Permeability-bandwidth limit of a magnetic thin film

PROBLEM

A nickel-iron film with an anisotropy field H_k = 0.4 kA/m is to raise the inductance of an on-chip conductor. The film has an easy axis in its plane. The signal field lies in the plane at right angles to that axis, along the hard axis. Represent the film by a model with three assumed parameters:

   saturation magnetization M_s = 800 kA/m
   gyromagnetic ratio γ = 1.76 × 10¹¹ rad/(s·T)
   Gilbert damping constant α = 0.01

Every result below is a result of this model, which rests on five premises.

1. The film is a single domain. Its magnetization has the fixed length M_s and lies along the easy axis when there is no signal. No bias field is applied.
2. Edge and end effects are left out, so the demagnetizing field is normal to the film.
3. Eddy currents, displacement currents and exchange stiffness are left out, so the magnetization at each point responds to the field at that point.
4. The signal is small, and the equation of motion is kept to first order in the tilt of the magnetization.
5. Where H_k is changed, M_s, γ and α keep their values.

(a) Derive the relative permeability μ(f) along the hard axis as a function of the frequency f.

(b) Find the static permeability μ_s and the ferromagnetic resonance frequency f_FMR, defined as the frequency of free precession without damping. Derive the relation between them and evaluate it.

(c) Find the anisotropy fields that move the resonance to 2 GHz, 5 GHz and 10 GHz, and the static permeability that remains in each case.

(d) The original film, of thickness d = 100 nm, forms a closed sheath on a straight round conductor of radius a = 10 μm and length ℓ = 1 mm, with the easy axis along the conductor. With damping included, find the inductance and resistance that the film adds at f₁ = 100 MHz and at f₂ = 1 GHz.

(e) The added impedance is required to have a quality factor of at least Q₀ = 20 at f₂. Find the smallest anisotropy field that meets this requirement, and the resulting permeability, resonance frequency and added inductance.

(f) Find the tilt of the magnetization in (d) and (e) for a current amplitude I₀ = 1 mA.

SOLUTION

Conventions

SI units are used, with B = μ0(H + M), so H and M are both in A/m. The easy axis is x, the hard axis is y, and the film normal is z, in a right-handed set. The magnetization is M = M_s m, where m is a unit vector. The constant γ is positive, and the sense of precession is carried by the sign in the equation of motion.

Signals vary as exp(jωt), with ω = 2πf and j² = −1, and phasors denote peak amplitudes. For a signal field h along y, the susceptibility is χ = M_s m_y/h and the relative permeability is μ = 1 + χ. We write χ = χ′ − jχ″, so that a positive χ″ means loss.

(a) Permeability along the hard axis

Three terms make up the energy per unit volume. The first is the uniaxial anisotropy energy K(1 − m_x²) = K(m_y² + m_z²), which is lowest along the easy axis. The anisotropy field is defined by K = ½ μ0 M_s H_k, so the model film has K = 201 J/m³.

The second is the demagnetizing energy. The normal component of B is continuous across the film surfaces and is zero outside, so a normal magnetization M_s m_z sets up the field −M_s m_z inside the film. Its energy density is ½ μ0 M_s² m_z². The third term is the energy of the magnetization in the signal field. The sum is

   u = ½ μ0 M_s H_k (m_y² + m_z²) + ½ μ0 M_s² m_z² − μ0 M_s h m_y.   (1)

The effective field is H_eff = −(1/(μ0 M_s)) ∂u/∂m. Its components are

   H_x = 0,   H_y = h − H_k m_y,   H_z = −(M_s + H_k) m_z.   (2)

A tilt within the plane therefore meets a restoring field set by H_k, and a tilt out of the plane meets one set by M_s + H_k.

The magnetization obeys the Landau-Lifshitz-Gilbert equation,

   dm/dt = −γ μ0 m × H_eff + α m × dm/dt.   (3)

The first term makes m precess about the effective field, and the second damps the precession. Because m is a unit vector, m_x = √(1 − m_y² − m_z²), which equals 1 to first order in the tilt. To the same order, the y and z components of m × H_eff are −H_z and H_y, and those of m × dm/dt are −dm_z/dt and dm_y/dt. Inserting (2) gives

   dm_y/dt = −γ μ0 (M_s + H_k) m_z − α dm_z/dt,   (4a)
   dm_z/dt = γ μ0 (H_k m_y − h) + α dm_y/dt.   (4b)

Each field in these equations is multiplied by γμ0, which converts it to an angular frequency. Define Γ = γμ0/(2π) and three frequencies:

   f_K = Γ H_k,   f_M = Γ M_s,   f_Z = Γ (M_s + H_k) = f_M + f_K.   (5)

With γ in rad/(s·T) and μ0 in T·m/A, the product γμ0 is in rad/s per A/m. Division by 2π puts Γ in Hz per A/m. For the model film,

   Γ = 35.2 MHz per kA/m,
   f_K = 14.08 MHz,   f_M = 28.16 GHz,   f_Z = 28.17 GHz.

Replace d/dt by j2πf in (4a) and (4b) and divide by 2π. The result is a pair of linear equations for the phasors:

   jf m_y + (f_Z + jαf) m_z = 0,   (6a)
   (f_K + jαf) m_y − jf m_z = Γ h.   (6b)

Equation (6a) gives m_z = −jf m_y/(f_Z + jαf). Putting this into (6b) leaves

   [f_K + jαf − f²/(f_Z + jαf)] m_y = Γ h.

Solving for m_y, multiplying by M_s/h and using Γ M_s = f_M gives the answer to (a):

   χ(f) = μ(f) − 1 = f_M (f_Z + jαf) / [(f_K + jαf)(f_Z + jαf) − f²].   (7)

(b) Static permeability, resonance and their product

At f = 0 the damping terms vanish and f_Z cancels from (7):

   μ_s − 1 = f_M/f_K = M_s/H_k.   (8)

This is the balance H_y = 0 in (2): the magnetization turns in the plane until m_y = h/H_k. A small anisotropy field allows a large tilt per unit field and hence a large permeability.

For the free precession, set α = 0 and h = 0. Differentiating (4a) and inserting (4b) gives

   d²m_y/dt² = −(γμ0)² H_k (M_s + H_k) m_y.

This is the equation of a harmonic oscillator with the frequency

   f_FMR = (γμ0/(2π)) √(H_k (M_s + H_k)) = √(f_K f_Z).   (9)

Both restoring fields enter because the precession carries the magnetization alternately along y and along z. By (6a), the ratio of the two amplitudes is |m_z/m_y| = f_FMR/f_Z = √(f_K/f_Z). Since f_Z/f_K = μ_s, the tip of m traces an ellipse with the axis ratio 1/√μ_s.

With α = 0, equation (7) becomes

   χ(f) = (μ_s − 1)/(1 − f²/f_FMR²).

The susceptibility is positive below f_FMR and negative above it. The resonance is thus the upper end of the band in which the undamped film adds to the flux, and in this sense it is the bandwidth of the film.

Now multiply (8) by the square of (9). The factor H_k in f_FMR² cancels the H_k in the denominator of (8):

   (μ_s − 1) f_FMR² = (γμ0/(2π))² M_s (M_s + H_k).   (10)

This is the permeability-bandwidth limit. Its right side equals f_M f_Z = f_M² (1 + H_k/M_s). For H_k ≪ M_s it is therefore fixed by γ and M_s, and the choice of H_k decides how the product is divided between permeability and bandwidth.

For the model film,

   μ_s = 1 + (800 kA/m)/(0.4 kA/m) = 2001,
   f_FMR = √(0.01408 GHz × 28.17 GHz) = 0.630 GHz,
   (μ_s − 1) f_FMR² = 28.16 GHz × 28.17 GHz = 793.4 GHz².

The term H_k/M_s contributes 0.050 percent to the product, and the axis ratio of the precession ellipse is 0.0224. Without the demagnetizing term in (1), f_Z would equal f_K and the resonance would lie at f_K. The demagnetizing field raises it by the factor √μ_s = 44.7 and leaves the static permeability (8) unchanged.

(c) Moving the resonance

To see the trade at fixed M_s, eliminate H_k from (10) with H_k/M_s = 1/(μ_s − 1). Then (μ_s − 1)² f_FMR² = f_M² μ_s, or

   f_FMR = f_M √μ_s/(μ_s − 1).   (11)

The derivative of the right side with respect to μ_s is −f_M (μ_s + 1)/[2√μ_s (μ_s − 1)²], which is negative for every μ_s > 1. A higher static permeability thus forces a lower resonance frequency. For μ_s ≫ 1, equation (11) reduces to f_FMR ≈ f_M/√μ_s, so doubling the resonance frequency divides the permeability by about four.

For a target resonance frequency f_t, equation (9) is a quadratic in the anisotropy field, H_k² + M_s H_k − (f_t/Γ)² = 0. Its positive root is

   H_k = ½ [√(M_s² + 4 (f_t/Γ)²) − M_s].   (12)

Inserting this in (8) and rationalizing the denominator gives

   μ_s − 1 = f_M [f_M + √(f_M² + 4 f_t²)]/(2 f_t²).   (13)

Because (11) is monotonic, (13) gives the largest static permeability compatible with a resonance at or above f_t.

For f_t = 2 GHz, the field f_t/Γ is 56.8 kA/m. Equation (12) then gives H_k = 4.02 kA/m, and (13) gives μ_s = 200.2. The table lists the original film and the three targets.

   f_FMR (GHz) | H_k (kA/m) | μ_s | (μ_s − 1) f_FMR² (GHz²)
   0.630 | 0.4 | 2001 | 793
   2 | 4.02 | 200.2 | 797
   5 | 24.5 | 33.7 | 817
   10 | 90.6 | 9.83 | 883

From the first row to the last, the resonance frequency rises by a factor of 15.9 and μ_s − 1 falls by a factor of 227. The product grows by 11.3 percent, through the factor 1 + H_k/M_s.

(d) Inductance and resistance added by the film

With damping, write the denominator of (7) as D + jG, where

   D = f_K f_Z − (1 + α²) f²,   G = αf (f_K + f_Z).

Multiplying numerator and denominator by D − jG separates the real and imaginary parts:

   χ′ = f_M [f_K f_Z² − f² (f_Z − α² f_K)]/(D² + G²),   (14a)
   χ″ = α f f_M [f_Z² + (1 + α²) f²]/(D² + G²).   (14b)

The loss term χ″ is positive at every f > 0. The real part changes sign where the bracket in (14a) vanishes, at f = f_FMR/√(1 − α²/μ_s). For the model film this frequency exceeds f_FMR by the fraction 2.5 × 10⁻⁸, so the undamped resonance frequency also marks the end of the band of positive χ′ in the damped film.

In the sheath, take x along the conductor, y around it and z radially inward. The magnetization along y closes on itself and creates no magnetic poles. For the radial direction, axial symmetry and div B = 0 require the radial component of B to vanish, so the demagnetizing field is −M_s m_z, as in the flat film. Each thin shell of the sheath therefore has the susceptibility (7).

By Ampère's law, a current I produces the field h = I/(2πr) at the radius r. The film adds the flux density μ0 χ h. Integration over its longitudinal section, of length ℓ and from r = a to r = a + d, gives the added flux χ L_g I, with

   L_g = (μ0 ℓ/(2π)) ln(1 + d/a).   (15)

With μ0 in H/m and ℓ in m, L_g is in henries. Here d/a = 0.010 and L_g = 1.99 pH.

By Faraday's law, the added flux contributes the series impedance ΔZ = j2πf L_g χ. Writing ΔZ = ΔR + j2πf ΔL gives

   ΔL = L_g χ′,   ΔR = 2πf L_g χ″.   (16)

At zero frequency, ΔL(0) = L_g (μ_s − 1) = 3.98 nH. The material limit (10) then becomes a limit on the component:

   ΔL(0) f_FMR² = L_g f_M f_Z = 1.58 nH·GHz².   (17)

At f₁ = 100 MHz, D = 0.387 GHz² and G = 0.0282 GHz². The numerators and denominators of (14a) and (14b) are both in GHz⁴, and the results are

   χ′ = 2041,   χ″ = 149,
   ΔL = 4.06 nH,   ΔR = 0.186 Ω.

At f₂ = 1 GHz, D = −0.603 GHz² and G = 0.282 GHz², so

   χ′ = -1079,   χ″ = 505,
   ΔL = −2.15 nH,   ΔR = 6.31 Ω.

The frequency f₁ lies below the resonance, and the added inductance there differs from its static value by 2.0 percent. The frequency f₂ lies above the resonance. There the film lowers the inductance of the conductor and adds 33.9 times as much resistance as at f₁.

(e) Anisotropy field for a required quality factor

Define the quality factor of the added impedance as Q_m = 2πf ΔL/ΔR. By (16) it equals χ′/χ″ and is independent of the dimensions of the sheath. The original film has Q_m = 13.7 at f₁. Dividing (14a) by (14b), and then numerator and denominator by f_Z², gives

   Q_m = [f_K − f²/f_Z + α² f² f_K/f_Z²] / (αf [1 + (1 + α²) f²/f_Z²]).   (18)

Since α < 1 and f_K < f_Z, the third term in the numerator is smaller than f²/f_Z, and the numerator is less than f_K. The denominator is greater than αf. Hence Q_m < f_K/(αf), and with f_K = f_M/(μ_s − 1) from (8),

   (μ_s − 1) f Q_m < f_M/α.   (19)

For Q_m ≥ Q₀ at f₂, this requires μ_s − 1 < f_M/(α f₂ Q₀) = 141.

To find the smallest admissible anisotropy field, consider how (18) varies with f_K at fixed f, remembering that f_Z = f_M + f_K. The derivative of the numerator is

   1 + (f²/f_Z²) [1 + α² (1 − 2 f_K/f_Z)].

It is positive, because the square bracket exceeds 1 − α². The denominator of (18) falls as f_K rises. Wherever Q_m is positive it therefore increases with H_k, and the smallest admissible field is the one that makes Q_m = Q₀. Rearranging (18) at f = f₂ gives

   f_K = Q₀ α f₂ [1 + (1 + α²) f₂²/f_Z²] + f₂²/f_Z − α² f₂² f_K/f_Z².   (20)

Solve this by successive substitution. Starting with f_K = 0 and f_Z = f_M on the right gives f_K = 235.76 MHz. Inserting that value gives 235.46 MHz, and the converged root is 235.46 MHz. From (5), (8) and (9),

   H_k = f_K/Γ = 6.69 kA/m,
   μ_s = 120.6,
   f_FMR = 2.59 GHz.

The value of μ_s − 1 lies below the bound from (19). The product (μ_s − 1) f_FMR² is 799.6 GHz², in agreement with (10) for the new H_k. At f₂, equations (14a), (14b) and (16) now give

   χ′ = 140,   χ″ = 7.01,
   ΔL = 0.279 nH,   ΔR = 0.0877 Ω.

The requirement thus calls for 16.7 times the original anisotropy field and places the resonance at 2.59 times the operating frequency. A resonance placed at f₂ itself would allow μ_s − 1 = 794 by (13). The quality factor requirement lowers this by a further factor of 6.64.

How much static permeability can the film keep at other operating frequencies? The plot shows the largest μ_s − 1 that gives Q_m ≥ 20, found by solving (20) with f in place of f₂ at M_s = 800 kA/m and α = 0.01, together with the damping bound (19) and the limit (13) for a resonance placed at f. The result lies below both: at low frequencies it follows the damping bound and falls as 1/f, while above about 5.9 GHz the resonance sets the tighter of the two limits.

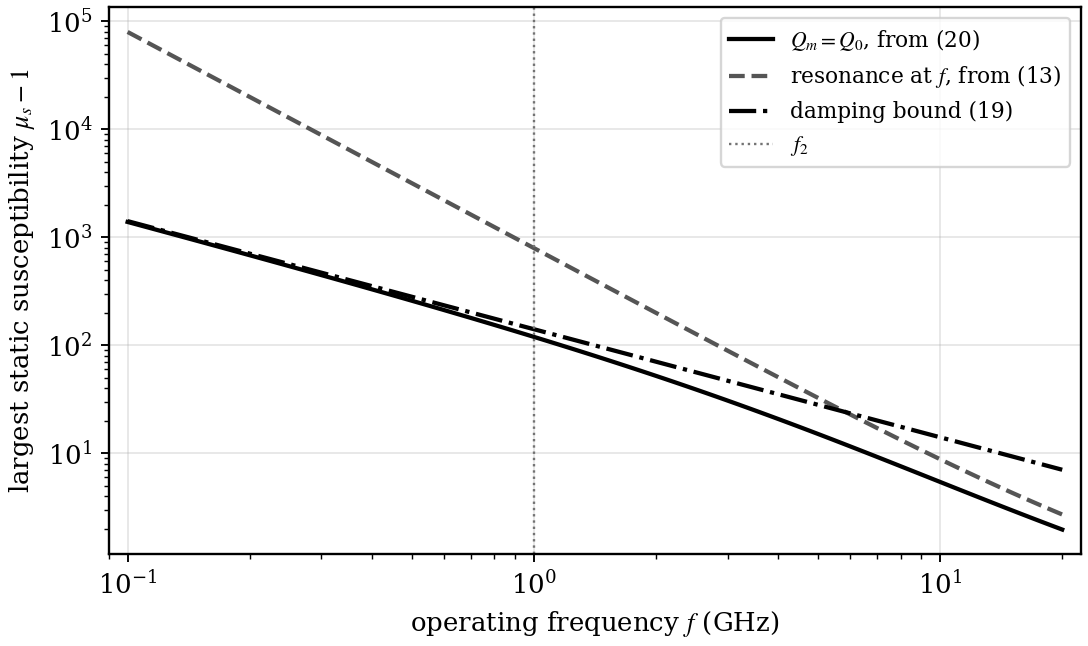

(f) Tilt of the magnetization

The signal field is largest at the inner surface of the sheath, where its amplitude is

   h = I₀/(2πa) = 15.9 A/m.

The definition of χ gives the amplitude of the in-plane tilt,

   |m_y| = (h/M_s) √(χ′² + χ″²).   (21)

For the original film this is 0.0407 at f₁ and 0.0237 at f₂. For the film of part (e) it is 0.00279 at f₂. By (6a), |m_z| is smaller than |m_y| in all three cases, since f < f_Z.

The linearization replaced m_x by 1. From m_x = √(1 − m_y² − m_z²), the difference 1 − m_x is at most m_y² + m_z², which is less than 2|m_y|². With the largest of the three tilts, the linear solution keeps m_x within 0.33 percent of 1 at the current amplitude of 1 mA.